\section{Roughness correction and lateral Casimir force in the proximity limit}

\subsection{Geometry, conventions and statement}

Two perfectly conducting bodies face each other across vacuum, and the electromagnetic field is at zero temperature. With $\mathbf r=(x,y)$, body 1 fills $z<h_1(\mathbf r)$ and body 2 fills $z>a-h_2(\mathbf r)$. Both heights are counted into the gap, so a crest is a maximum of $h_i$. Both have zero mean, so $a$ is the distance between the mean planes. The profiles are smooth and periodic over a large cell of area $S=L_xL_y$. Angle brackets denote the average over this cell, and the rms roughness $s_i$ is defined by
\begin{equation}
h_i(\mathbf r)=\sum_{\mathbf k}h_{i,\mathbf k}\,e^{i\mathbf k\cdot\mathbf r},
\qquad
s_i^2=\langle h_i^2\rangle=\sum_{\mathbf k}|h_{i,\mathbf k}|^2 .
\end{equation}
Let $\mathcal E$ be the interaction energy per unit area of the mean plane, with its zero at infinite separation. The pressure is $P=-\partial\mathcal E/\partial a$ at fixed profiles, and a negative value means attraction. If body 2 is displaced by $b$ along $x$, the lateral force on it is given by $F_{\rm lat}/S=-\partial\mathcal E/\partial b$.

Two results are derived, both to second order in the heights and for profiles that vary slowly on the scale $a$. For uncorrelated surfaces, $\langle h_1h_2\rangle=0$,
\begin{equation}
P=P_0\left[1+10\,\frac{s_1^2+s_2^2}{a^2}\right],
\qquad
P_0=-\frac{\pi^2\hbar c}{240\,a^4}.
\label{eq:rough}
\end{equation}
For sinusoidal corrugations with positive amplitudes and a common period $\lambda$,
\begin{equation}
h_1=A_1\cos kx,\qquad h_2=A_2\cos k(x-b),\qquad k=2\pi/\lambda,
\label{eq:sines}
\end{equation}
the lateral force is
\begin{equation}
\frac{F_{\rm lat}}{S}=-\frac{\pi^3\hbar c\,A_1A_2}{60\,\lambda a^5}\,\sin\frac{2\pi b}{\lambda}.
\label{eq:lateral}
\end{equation}
Route A sums the modes of a flat cavity and averages the result over the local gap. Route B solves the scattering problem at the deformed boundaries and uses no result of route A.

\subsection{Route A: mode sum and average over heights}

\subsubsection*{Flat plates}

Between flat mirrors at distance $d$, a mode with in-plane wave vector $\mathbf Q$ has the frequency $\omega=c\kappa$, where $\kappa^2=Q^2+(j\pi/d)^2$. There are two polarisations for each $j\ge1$ and one for $j=0$. We sum the zero-point energies $\hbar\omega/2$ with a cutoff factor $e^{-\eta\kappa}$, and a prime on the sum gives the term $j=0$ half weight. With $Q\,dQ=\kappa\,d\kappa$, the energy per area is
\begin{equation}
e_\eta(d)=\frac{\hbar c}{2\pi}{\sum_{j\ge0}}'\int_{j\pi/d}^\infty\kappa^2e^{-\eta\kappa}\,d\kappa
=\frac{\hbar c}{4\pi}\,\frac{\partial^2}{\partial\eta^2}\left[\frac1\eta\coth\frac{\pi\eta}{2d}\right].
\end{equation}
The second form follows because each integral equals $\partial_\eta^2(e^{-\eta j\pi/d}/\eta)$, which leaves a geometric series. Inserting $\coth X=1/X+X/3-X^3/45+\dots$ gives
\begin{equation}
e_\eta(d)=\frac{3\hbar c\,d}{\pi^2\eta^4}-\frac{\pi^2\hbar c}{720\,d^3}+O(\eta^2).
\end{equation}
The first term is $d$ times the energy density of the free vacuum with the same cutoff. We subtract it and let $\eta\to0$, which leaves the interaction energy and pressure
\begin{equation}
e(d)=-\frac{\pi^2\hbar c}{720\,d^3},
\qquad
P_0(d)=-e'(d)=-\frac{\pi^2\hbar c}{240\,d^4}.
\label{eq:flat}
\end{equation}

\subsubsection*{Roughness}

The proximity premise is that each surface element contributes the energy of flat plates at the local gap. With $H=h_1+h_2$ and $\max|H|<a$, it reads
\begin{equation}
\mathcal E=\langle e(a-H)\rangle,
\qquad
P=\langle P_0(a-H)\rangle .
\label{eq:pfa}
\end{equation}
Since $\langle H\rangle=0$, the linear term of the Taylor series drops out, and to second order
\begin{equation}
\mathcal E=e(a)+\tfrac12e''(a)\langle H^2\rangle,
\qquad
P=P_0(a)+\tfrac12P_0''(a)\langle H^2\rangle .
\label{eq:taylor}
\end{equation}
The variance of the gap is $\langle H^2\rangle=s_1^2+s_2^2+2\langle h_1h_2\rangle$, and the inverse fourth power in Eq.~\eqref{eq:flat} gives $P_0''=20P_0/a^2$. For uncorrelated surfaces Eq.~\eqref{eq:taylor} is therefore Eq.~\eqref{eq:rough}. Roughness strengthens the attraction because $d^{-4}$ is convex: the narrowed parts of the gap gain more than the widened parts lose.

The truncation can be bounded within Eq.~\eqref{eq:pfa}. Suppose that $|H|\le\delta a$ with $\delta<1$. The third derivative of $(1-X)^{-4}$ is $120(1-X)^{-7}$, so Lagrange's remainder in $P/P_0$ is at most $20\delta(1-\delta)^{-7}\langle H^2\rangle/a^2$ in magnitude. This is a fraction $2\delta(1-\delta)^{-7}$ of the second-order term.

\subsubsection*{Corrugations}

The two profiles of Eq.~\eqref{eq:sines} add up to a single sinusoid of amplitude $B$, where
\begin{equation}
B^2=A_1^2+A_2^2+2A_1A_2\cos kb .
\end{equation}
Let $A_1+A_2<a$. The mean of $(a-B\cos\theta)^{-1}$ over a period is $(a^2-B^2)^{-1/2}$. Differentiating twice with respect to $a$ gives twice the mean of the inverse cube, so that
\begin{equation}
\mathcal E=-\frac{\pi^2\hbar c}{720}\,\frac{2a^2+B^2}{2(a^2-B^2)^{5/2}} .
\end{equation}
The shift enters through $B^2$, with $\partial B^2/\partial b=-2kA_1A_2\sin kb$. Hence
\begin{equation}
\frac{F_{\rm lat}}{S}=-\frac{\pi^3\hbar c\,A_1A_2}{60\,\lambda a^5}\,\sin kb\;
\frac{1+B^2/4a^2}{(1-B^2/a^2)^{7/2}} .
\label{eq:finite}
\end{equation}
The last factor tends to unity for small amplitudes, which yields Eq.~\eqref{eq:lateral}. It is positive for all admitted amplitudes, so at fixed $a$ the energy has its minimum at $b=0$ (modulo $\lambda$), where crests face crests, and its maximum at $b=\lambda/2$. To second order the restoring stiffness per area at the minimum is $\pi^4\hbar cA_1A_2/(30\lambda^2a^5)$.

\subsection{Route B: scattering from the deformed boundaries}

\subsubsection*{Reduction to two scalar fields}

We expand the energy in powers of the heights. By translation invariance the first-order term is proportional to the mean heights and vanishes, and the second-order term is diagonal in $\mathbf k$. By rotation invariance its coefficients depend on $\mathbf k$ through $k=|\mathbf k|$. As the two bodies are of the same kind,
\begin{equation}
\mathcal E=\mathcal E_0-\sum_{\mathbf k}\Big[G_s(k)\big(|h_{1,\mathbf k}|^2+|h_{2,\mathbf k}|^2\big)
+2G_c(k)\,{\rm Re}\,h_{1,\mathbf k}h_{2,\mathbf k}^*\Big].
\label{eq:form}
\end{equation}
The self kernel $G_s$ and the cross kernel $G_c$ can thus be found from profiles independent of $y$, and they then apply to two-dimensional roughness as well.

For such profiles the gap is a uniform waveguide along $y$ with perfectly conducting walls, and the field separates into two scalars. The component $E_y$ obeys the Dirichlet condition (D), and the component $B_y$ obeys the Neumann condition (N). At imaginary frequency $\omega=i\xi$ and wave number $k_y$, each scalar is a sum of waves $e^{iqx\pm\kappa z}$, where now
\begin{equation}
\kappa=\sqrt{p^2+q^2},\qquad p^2=k_y^2+\xi^2/c^2 .
\end{equation}
A prime on $\kappa$, or on a function of $\kappa$, will indicate the value at $q'$. For bodies that can be separated by a plane, the scattering formula for the Casimir energy is
\begin{equation}
\mathcal E=\frac{\hbar}{L_x}\int_0^\infty\frac{d\xi}{2\pi}\int_{-\infty}^\infty\frac{dk_y}{2\pi}
\sum_{\rm D,N}{\rm Tr}\ln(1-R_1UR_2U).
\label{eq:scatter}
\end{equation}
The trace runs over $q$. The diagonal matrix $U=e^{-\kappa a}$ carries a wave across the gap, and $R_i$ is the reflection matrix of body $i$, referred to its mean plane.

\subsubsection*{Reflection matrices}

Above a surface $z=h(x)$ we write the field as an incident wave and its reflected waves,
\begin{equation}
\phi=e^{iq'x+\kappa'z}+\sum_qR(q,q')\,e^{iqx-\kappa z},
\end{equation}
and expand $R=R^{(0)}+R^{(1)}+R^{(2)}+\dots$ in powers of $h$.

The Dirichlet condition $\phi(x,h)=0$ gives $R^{(0)}=-1$. On the surface the incident and specular waves then add up to $2\sinh(\kappa'h)e^{iq'x}$, which has no second-order term. The first and second orders of the condition are
\begin{equation}
\begin{aligned}
\sum_qR^{(1)}(q,q')\,e^{iqx}&=-2\kappa'h\,e^{iq'x},\\
\sum_qR^{(2)}(q,q')\,e^{iqx}&=\sum_q\kappa h\,R^{(1)}(q,q')\,e^{iqx}.
\end{aligned}
\end{equation}
The Neumann condition is $(\partial_z-h_x\partial_x)\phi=0$ at $z=h$, with $h_x=dh/dx$. It gives $R^{(0)}=+1$. The incident and specular waves add up to $2\cosh(\kappa'z)e^{iq'x}$, whose contribution to the condition is again odd in $h$. Therefore
\begin{equation}
\begin{aligned}
\sum_q\kappa R^{(1)}(q,q')\,e^{iqx}&=2(\kappa'^2h-iq'h_x)\,e^{iq'x},\\
\sum_q\kappa R^{(2)}(q,q')\,e^{iqx}&=\sum_q(\kappa^2h-iqh_x)\,R^{(1)}(q,q')\,e^{iqx}.
\end{aligned}
\end{equation}
We take Fourier components and use $\kappa'^2+q'(q-q')=p^2+qq'$. Both solutions then have the form
\begin{equation}
R=\mp\,(1+2M+2M^2+\dots),
\end{equation}
with the upper sign for D, the lower sign for N, and
\begin{equation}
M_{\rm D}(q,q')=\kappa'\,h_{q-q'},
\qquad
M_{\rm N}(q,q')=\frac{p^2+qq'}{\kappa}\,h_{q-q'} .
\end{equation}
The reflection $z\to a-z$ shows that the same expressions hold for body 2 with $h=h_2$. The overall signs cancel in the product $R_1UR_2U$.

\subsubsection*{Expansion of the trace}

The round-trip matrix is $R_1UR_2U=U^2+X_1+X_2+\dots$, where
\begin{equation}
\begin{aligned}
X_1&=2M_1U^2+2UM_2U,\\
X_2&=2M_1^2U^2+2UM_2^2U+4M_1UM_2U .
\end{aligned}
\end{equation}
Define $n=(e^{2\kappa a}-1)^{-1}$ and $D=(1-U^2)^{-1}=1+n$. The second-order part of the trace in Eq.~\eqref{eq:scatter} is $T_2=-{\rm Tr}(DX_2)-\tfrac12{\rm Tr}(DX_1DX_1)$. With $U^2D=n$ and $UD=1/(2\sinh\kappa a)$ it becomes
\begin{equation}
T_2=-\sum_{q,q'}\left[2n(1+n')\sum_{i=1,2}M_i(q,q')M_i(q',q)
+\frac{M_1(q,q')M_2(q',q)}{\sinh\kappa a\,\sinh\kappa'a}\right].
\end{equation}
The product $M_i(q,q')M_i(q',q)$ is symmetric in $q$ and $q'$. We may therefore replace $n(1+n')$ by its symmetric part, which is $\cosh[(\kappa-\kappa')a]/(4\sinh\kappa a\sinh\kappa'a)$.

Introduce the vectors $\mathbf K=(q,k_y,\xi/c)$ and $\mathbf K'=(q',k_y,\xi/c)$, whose lengths are $\kappa$ and $\kappa'$ and whose difference is the profile wave vector $\mathbf k$. Since $p^2+qq'=\mathbf K\cdot\mathbf K'$, the products of matrix elements, summed over D and N and stripped of the heights, give the weight
\begin{equation}
w=\kappa\kappa'+\frac{(\mathbf K\cdot\mathbf K')^2}{\kappa\kappa'}
=2\kappa\kappa'-\frac{|\mathbf K\times\mathbf k|^2}{\kappa\kappa'} .
\label{eq:weight}
\end{equation}
For a large cell the prefactor, the integrals and the sum over $q$ in Eq.~\eqref{eq:scatter} combine into $\tfrac12\hbar c\int d^3K/(2\pi)^3$. The zeroth order is
\begin{equation}
\mathcal E_0=\frac{\hbar c}{2\pi^2}\int_0^\infty\kappa^2\ln(1-e^{-2\kappa a})\,d\kappa
=-\frac{\pi^2\hbar c}{720\,a^3},
\end{equation}
and comparison of the second order with Eq.~\eqref{eq:form} gives
\begin{equation}
\begin{aligned}
G_c(k)&=\hbar c\int\frac{d^3K}{(2\pi)^3}\,\frac{w}{4\sinh\kappa a\,\sinh\kappa'a},\\
G_s(k)&=\hbar c\int\frac{d^3K}{(2\pi)^3}\,\frac{w\cosh[(\kappa-\kappa')a]}{4\sinh\kappa a\,\sinh\kappa'a}.
\end{aligned}
\label{eq:kernels}
\end{equation}

\subsubsection*{Long wavelengths}

Let $u=\kappa a$, $g(u)=u/(2\sinh u)$ and $g_u=dg/du$, and let $\psi$ be the angle between $\mathbf K$ and $\mathbf k$. In the second form of Eq.~\eqref{eq:weight}, the first term contributes $2g(\kappa a)g(\kappa'a)/a^2$ to the integrand of $G_c$. Taylor expansion in $\mathbf k$ and an integration by parts turn this into $[2g^2-(ka)^2g_u^2\cos^2\psi]/a^2$. The second term is already of order $k^2$ and contributes $-k^2(g/u)^2\sin^2\psi$. The angular means of $\cos^2\psi$ and $\sin^2\psi$ are $1/3$ and $2/3$, so through order $(ka)^2$
\begin{equation}
G_c=\frac{\hbar c}{2\pi^2a^5}\int_0^\infty du\left[2u^2g^2-\frac{(ka)^2}{3}\big(u^2g_u^2+2g^2\big)\right].
\end{equation}
Expanding in powers of $e^{-2u}$ and integrating term by term gives
\begin{equation}
\int_0^\infty u^2g^2\,du=\frac{\pi^4}{120},\quad
\int_0^\infty u^2g_u^2\,du=\frac{\pi^4}{360},\quad
\int_0^\infty g^2\,du=\frac{\pi^2}{24}.
\end{equation}
The extra factor in $G_s$ is $1+\tfrac12(ka)^2\cos^2\psi+\dots$, which adds a relative amount $(ka)^2/6$. Thus
\begin{equation}
G_{s,c}=G_0\left[1-\gamma_{s,c}(ka)^2+o(k^2a^2)\right],
\qquad
G_0=\frac{\pi^2\hbar c}{120\,a^5},
\label{eq:long}
\end{equation}
with
\begin{equation}
\gamma_c=\frac{5}{3\pi^2}+\frac1{18},
\qquad
\gamma_s=\frac{5}{3\pi^2}-\frac19 .
\end{equation}
Their values are 0.224 and 0.0578, respectively.

For roughness whose cross spectrum ${\rm Re}\,h_{1,\mathbf k}h_{2,\mathbf k}^*$ averages to zero at each $\mathbf k$, the cross term in Eq.~\eqref{eq:form} drops out. The two displayed terms of $G_s$ scale as $a^{-5}$ and $a^{-3}$, and $G_0/a=-2P_0/a^2$. Differentiation with respect to $a$ then gives
\begin{equation}
\frac{P}{P_0}=1+10\,\frac{s_1^2+s_2^2}{a^2}
-6\gamma_s\big\langle|\nabla h_1|^2+|\nabla h_2|^2\big\rangle+\dots
\label{eq:gradient}
\end{equation}
This reduces to Eq.~\eqref{eq:rough} when the roughness spectrum is concentrated at $ka\ll1$.

The sinusoids of Eq.~\eqref{eq:sines} have the components $h_{1,\pm k}=A_1/2$ and $h_{2,\pm k}=A_2e^{\mp ikb}/2$. The part of the energy that depends on $b$ is $-G_c(k)A_1A_2\cos kb$, whence
\begin{equation}
\frac{F_{\rm lat}}{S}=-k\,G_c(k)\,A_1A_2\sin kb .
\label{eq:anyk}
\end{equation}
For $ka\to0$ we have $kG_c\simeq2\pi G_0/\lambda$, which is Eq.~\eqref{eq:lateral}. The integrand of $G_c$ in Eq.~\eqref{eq:kernels} is positive, so at second order the position with crests facing crests is laterally stable for every period.

\subsection{What each route assumes}

Both routes take static, rigid, perfectly conducting boundaries at zero temperature. Both measure $a$ between the mean planes, which removes the term linear in the heights. Both need the absence of correlation for Eq.~\eqref{eq:rough}, whereas the lateral force comes from the correlation $\langle h_1h_2\rangle=\tfrac12A_1A_2\cos kb$.

Route A assumes locality, Eq.~\eqref{eq:pfa}. Under that premise the energy is fixed by the distribution of the local gap, and no expansion in the amplitude is needed: Eq.~\eqref{eq:finite} holds for any $A_1+A_2<a$. The energy contains no lateral length scale once the relative phase $kb$ is fixed, so the route supplies no criterion for its own premise. The material enters through the flat-plate function $e(d)$, and Eq.~\eqref{eq:taylor} can be used with any smooth function of this kind.

Route B assumes the scattering formula and an expansion of the reflection matrices in the heights, truncated at second order. This expansion treats the heights as small compared with $a$ and the slopes as small compared with unity. Locality is not assumed, and Eqs.~\eqref{eq:kernels} and \eqref{eq:anyk} hold for any $ka$ at this order. Perfect conductivity is used in the separation into two scalars and in their boundary conditions, so $\gamma_s$ and $\gamma_c$ are coefficients for perfect mirrors.

The agreement has a simple origin. A uniform height, which is a component with $k=0$, merely changes the distance between flat plates, and this requires $G_s(0)=G_c(0)=-e''(a)/2=G_0$. Route A uses this value for every Fourier component. Route B shows that the kernels approach it continuously and gives the leading departure, Eq.~\eqref{eq:long}. The premises of the two routes are met together when the heights are small compared with $a$ and $2\pi a/\lambda\ll1$ for the wavelengths that carry the profile.

\subsection{Magnitudes for a model of polished silicon}

Take two surfaces, each with an rms roughness of 0.3 nm, at $a$ = 60 nm. For the lateral force take instead corrugations with assumed amplitudes $A_1=A_2$ = 3 nm and an assumed period of 2000 nm. We model silicon by a single oscillator,
\begin{equation}
\varepsilon(i\xi)=1+\frac{\varepsilon_s-1}{1+(\hbar\xi/E_r)^2},
\end{equation}
with the compiled static dielectric constant $\varepsilon_s$ = 11.7 (Ioffe Institute) and an assumed resonance energy $E_r$ = 4 eV. Putting $\xi=c\kappa t$, the zero-temperature Lifshitz formula for two identical nonmagnetic half-spaces is
\begin{equation}
e(a)=\frac{\hbar c}{4\pi^2}\int_0^\infty\kappa^2d\kappa\int_0^1dt\sum_{\sigma={\rm TE,TM}}\ln(1-y_\sigma),
\qquad y_\sigma=r_\sigma^2e^{-2\kappa a},
\end{equation}
where $r_{\rm TE}=(1-\rho)/(1+\rho)$, $r_{\rm TM}=(\varepsilon-\rho)/(\varepsilon+\rho)$ and $\rho^2=1+(\varepsilon-1)t^2$. We differentiate under the integral and then set $v=2\kappa a$. The first three derivatives of $e$ involve
\begin{equation}
J_m=\int_0^\infty dv\,v^{m+2}\int_0^1dt\sum_\sigma\Phi_m(y_\sigma),
\end{equation}
with $\Phi_1=y/(1-y)$, $\Phi_2=y/(1-y)^2$ and $\Phi_3=y(1+y)/(1-y)^3$. Under the proximity premise, Eq.~\eqref{eq:taylor} gives $P=P_0[1+C(s_1^2+s_2^2)/a^2]$ and $F_{\rm lat}/S=-f_0\sin kb$, where
\begin{equation}
P_0=-\frac{\hbar c\,J_1}{32\pi^2a^4},\qquad
C=\frac{J_3}{2J_1},\qquad
f_0=\frac{\hbar c\,J_2\,A_1A_2}{32\pi\lambda a^5}.
\end{equation}
Setting $r_\sigma^2=1$ recovers Eqs.~\eqref{eq:rough} and \eqref{eq:lateral}. The last column of the table belongs to the oscillator model with its assumed resonance.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Perfect mirrors & Oscillator model\\
\hline
$|P_0|$ (Pa) & 100 & 23.0\\
Coefficient $C$ & 10 & 8.38\\
Roughness correction (\%) & 0.0500 & 0.0419\\
Added attraction (Pa) & 0.0502 & 0.00965\\
Lateral amplitude $f_0$ (Pa) & 0.0945 & 0.0199\\
\hline
\end{tabular}
\end{center}

The model has a weaker pressure, a smaller relative roughness correction and a weaker lateral force than the perfect mirrors.

For perfect mirrors each route also gives a correction to the leading result. The corrugation has $ka$ = 0.188, and the term $\gamma_c(ka)^2$ of route B lowers the lateral force by 0.80\,\%. The amplitude factor of route A, Eq.~\eqref{eq:finite}, raises it by 1.9\,\% at $b=\lambda/4$. For roughness with the autocorrelation $s_i^2e^{-r^2/\ell^2}$, the mean square slope is $4s_i^2/\ell^2$, and the gradient term in Eq.~\eqref{eq:gradient} removes a fraction $12\gamma_sa^2/(5\ell^2)$ of the roughness correction. With an assumed correlation length $\ell$ = 600 nm this fraction is 0.14\,\%.

The size of each relative correction to the lateral force, Eq.~\eqref{eq:lateral}, is plotted against $a$ for perfect mirrors with $A_1=A_2$ = 3 nm, $\lambda$ = 2000 nm and $b=\lambda/4$. The amplitude correction of route A falls roughly as $a^{-2}$, while the leading gradient term of route B grows as $a^2$, so both are small only in an intermediate range of distances. They are equal in size and opposite in sign near $a$ = 74 nm.

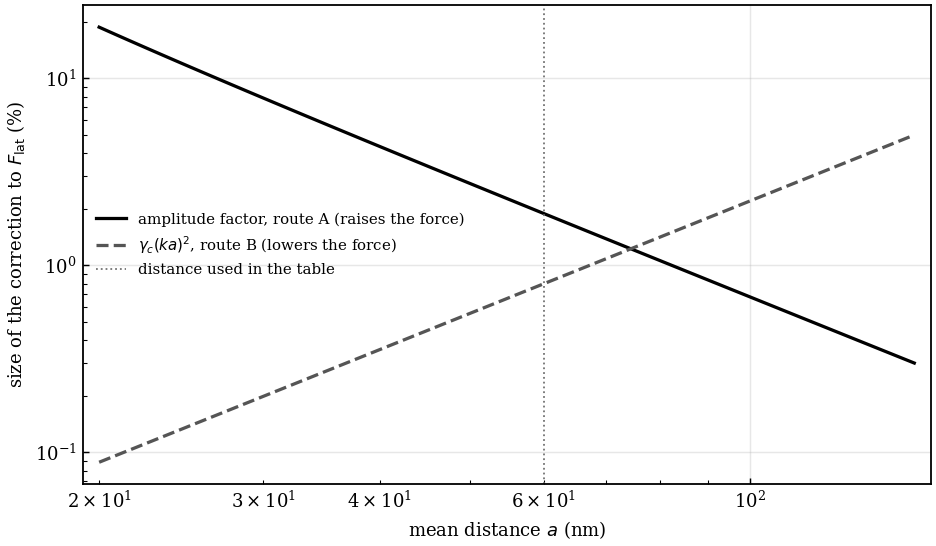

